# Frozen occupations in the Levinson equation

**Beside the starting equation.** Take a uniform electron system in the second Born approximation with the generalized Kadanoff–Baym ansatz. The propagators are free, exchange shifts of the levels are left out, and there are no correlations at $t=0$. Then

$$\dot n_1(t)=\frac{2}{\hbar^2}\sum_{234}|V|^2\int_0^t dt'\,\cos\frac{\Delta\,(t-t')}{\hbar}\,F(t'),$$

$$\Delta=\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4,\qquad F=n_3n_4(1-n_1)(1-n_2)-n_1n_2(1-n_3)(1-n_4).$$

Here $|V|^2$ is half the squared antisymmetrised matrix element, because the sum counts each pair $\{3,4\}$ twice. The prefactor can be checked on one pair transition with $F$ held at its initial value. Two time integrations give the probability $2|v|^2[1-\cos(\Delta t/\hbar)]/\Delta^2$ for a matrix element $v$, which is second-order perturbation theory.

**Beside "the kernel becomes a delta function".** This is where the assumption enters: $F(t')$ is replaced by $F(t)$ and taken out of the integral. What remains is

$$\frac{2}{\hbar^2}\int_0^t d\tau\,\cos\frac{\Delta\tau}{\hbar}=\frac{2}{\hbar}\,\frac{\sin(\Delta t/\hbar)}{\Delta}\;\to\;\frac{2\pi}{\hbar}\,\delta(\Delta).$$

The limit is meant under the sum, for a smooth density of detunings $\Delta$. It needs a long time $t$. Freezing is a separate premise: $F$ must not change while the summed kernel is alive.

**Beside the word "frozen": the first correction.** Keep one more term, $F(t-\tau)=F(t)-\tau\dot F(t)$. With a convergence factor $e^{-\eta\tau/\hbar}$,

$$\int_0^\infty d\tau\,\tau\,e^{-\eta\tau/\hbar}\cos\frac{\Delta\tau}{\hbar}=-\hbar^2\,\frac{\Delta^2-\eta^2}{(\Delta^2+\eta^2)^2}.$$

For $\eta\to0$ the fraction defines the finite part $\mathrm{fp}\,\Delta^{-2}$. Therefore

$$\dot n_1=\frac{2\pi}{\hbar}\sum_{234}|V|^2\delta(\Delta)F+2\sum_{234}|V|^2\,\mathrm{fp}\frac{1}{\Delta^2}\,\dot F .$$

The first term is Boltzmann's. The second contains transitions off the energy shell.

**Beside "energy is conserved".** Multiply the starting equation by $\varepsilon_1$ and sum over state 1. Since $F$ changes sign under $(12)\leftrightarrow(34)$, the factor $\varepsilon_1$ may be replaced by $\Delta/4$. The resulting change of kinetic energy is cancelled by that of

$$E_c(t)=-\frac{1}{2\hbar}\sum_{1234}|V|^2\int_0^t dt'\,\sin\frac{\Delta(t-t')}{\hbar}\,F(t'),$$

as differentiation with respect to $t$ shows. So the sum of kinetic and correlation energy is conserved, and $E_c(0)=0$.

With frozen occupations, $\Delta\,\delta(\Delta)=0$ and the kinetic energy alone stays constant. The correction term repairs this. It changes the kinetic energy at the rate $\tfrac12\sum|V|^2\,\mathrm{P}(1/\Delta)\,\dot F$, where P is the principal value. This is minus the time derivative of the long-time form $E_c=-\tfrac12\sum|V|^2\,\mathrm{P}(1/\Delta)\,F$.

**Beside the hot-electron example: the model.** Consider a uniform model metal line. A pulse of 10 fs adds electrons at a constant rate $S_0$ to a state at an assumed energy $\varepsilon_1=$ 1 eV above the chemical potential. The other occupations are held fixed at an assumed electron temperature $T_e=$ 2000 K. The pulse acts as a source and leaves the propagators unchanged.

$F$ is then linear in $n_1$. The difference $\delta n$ between runs with and without the pulse obeys

$$\delta\dot n=S(t)-\int_0^t d\tau\,K(\tau)\,\delta n(t-\tau),\qquad K(\tau)=\frac{2}{\hbar^2}\int dx\,G(x)\cos\frac{x\tau}{\hbar},$$

where $G(x)$ is the sum of $|V|^2[n_2(1-n_3)(1-n_4)+(1-n_2)n_3n_4]$ over transitions with $\Delta=x$.

For a flat density of states, extended to all energies, the three energy integrals over Fermi functions give $\tfrac12[(\varepsilon_1-x)^2+(\pi k_BT_e)^2]$. Let the averaged $|V|^2$ fall off as a Gaussian in $x$, with an assumed width $W=$ 4 eV. With the constants collected in $C$,

$$G(x)=C\left[(\varepsilon_1-x)^2+(\pi k_BT_e)^2\right]e^{-x^2/2W^2},\qquad a^2=\varepsilon_1^2+(\pi k_BT_e)^2 .$$

The Boltzmann rate is $\Gamma=2\pi G(0)/\hbar=2\pi Ca^2/\hbar$. Its inverse is assumed to be 30 fs, which fixes $C$.

**Beside "memory is short": the wrong yardstick.** After the pulse the first-order equation reads $\delta\dot n=-\Gamma\,\delta n+M\,\delta\dot n$, with

$$M=\int_0^\infty d\tau\,\tau K(\tau)=-2\,\mathrm{fp}\!\int dx\,\frac{G(x)}{x^2}=\sqrt{\frac{2}{\pi}}\;\hbar\Gamma\left(\frac1W-\frac{W}{a^2}\right).$$

The first term in the bracket is the ratio one would guess, memory time over lifetime. Alone it gives 0.0044. The second term comes from the growth of phase space away from the energy shell. Together they give $M=$ −0.0498, negative because $W>a$. With $W$ halved and $\Gamma$ kept, $M$ would be −0.0183.

**Beside the initial condition: the slip.** The corrected equation also needs a corrected starting value. For a unit of population added at $t=0$, the Laplace transform is

$$\delta\hat n(s)=\frac{1}{s+\hat K(s)},\qquad \hat K(s)=\Gamma-sM+\dots$$

Keeping the terms shown gives, once the memory has faded,

$$\delta n(t)=\frac{1}{1-M}\,e^{-\gamma t},\qquad \gamma=\frac{\Gamma}{1-M}.$$

The same factor reduces the amplitude and the decay rate when $M<0$. To first order in $M$ the relative change against Boltzmann is $M(1-\Gamma t)$. It is a deficit before one Boltzmann lifetime and an excess after it.

In the model the lifetime grows from 30 fs to 31.49 fs. The unexpanded condition $\gamma=\int_0^\infty d\tau\,K(\tau)e^{\gamma\tau}$ gives 31.50 fs.

**Beside the final number.** Superpose these responses over the pulse, of duration $t_p$. At a delay $d\gg\hbar/W$ after its end,

$$\delta n=\frac{S_0}{\Gamma}\left[e^{-\gamma d}-e^{-\gamma(d+t_p)}\right],$$

since amplitude over rate is $1/\Gamma$. Boltzmann's result has $\Gamma$ in place of $\gamma$ in the exponents.

| delay after the pulse | change of $\delta n$ against Boltzmann |
|---|---|
| 5 fs | −3.3 % |
| 60 fs | 5.5 % |

Thus, in this model, freezing the occupations overestimates the hot population at the shorter delay and underestimates it at the longer one. The size is set by off-shell phase space through $M$, and both signs follow from the slip together with the slower decay.

Both curves change sign at nearly the same delay, about 26 fs, where the deficit against Boltzmann turns into an excess. They show the relative change of $\delta n$ against the delay $d$ for $W=$ 4 eV and for half that width, with the pulse duration of 10 fs, the Boltzmann lifetime of 30 fs, $\varepsilon_1=$ 1 eV and $T_e=$ 2000 K held fixed. The smaller width brings the result closer to Boltzmann's on either side of the crossing.

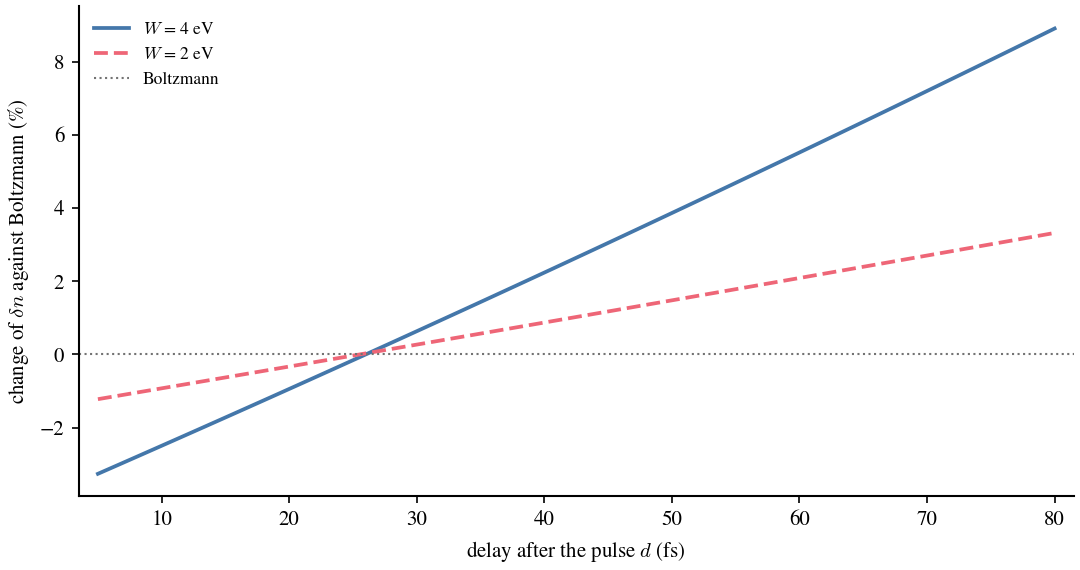

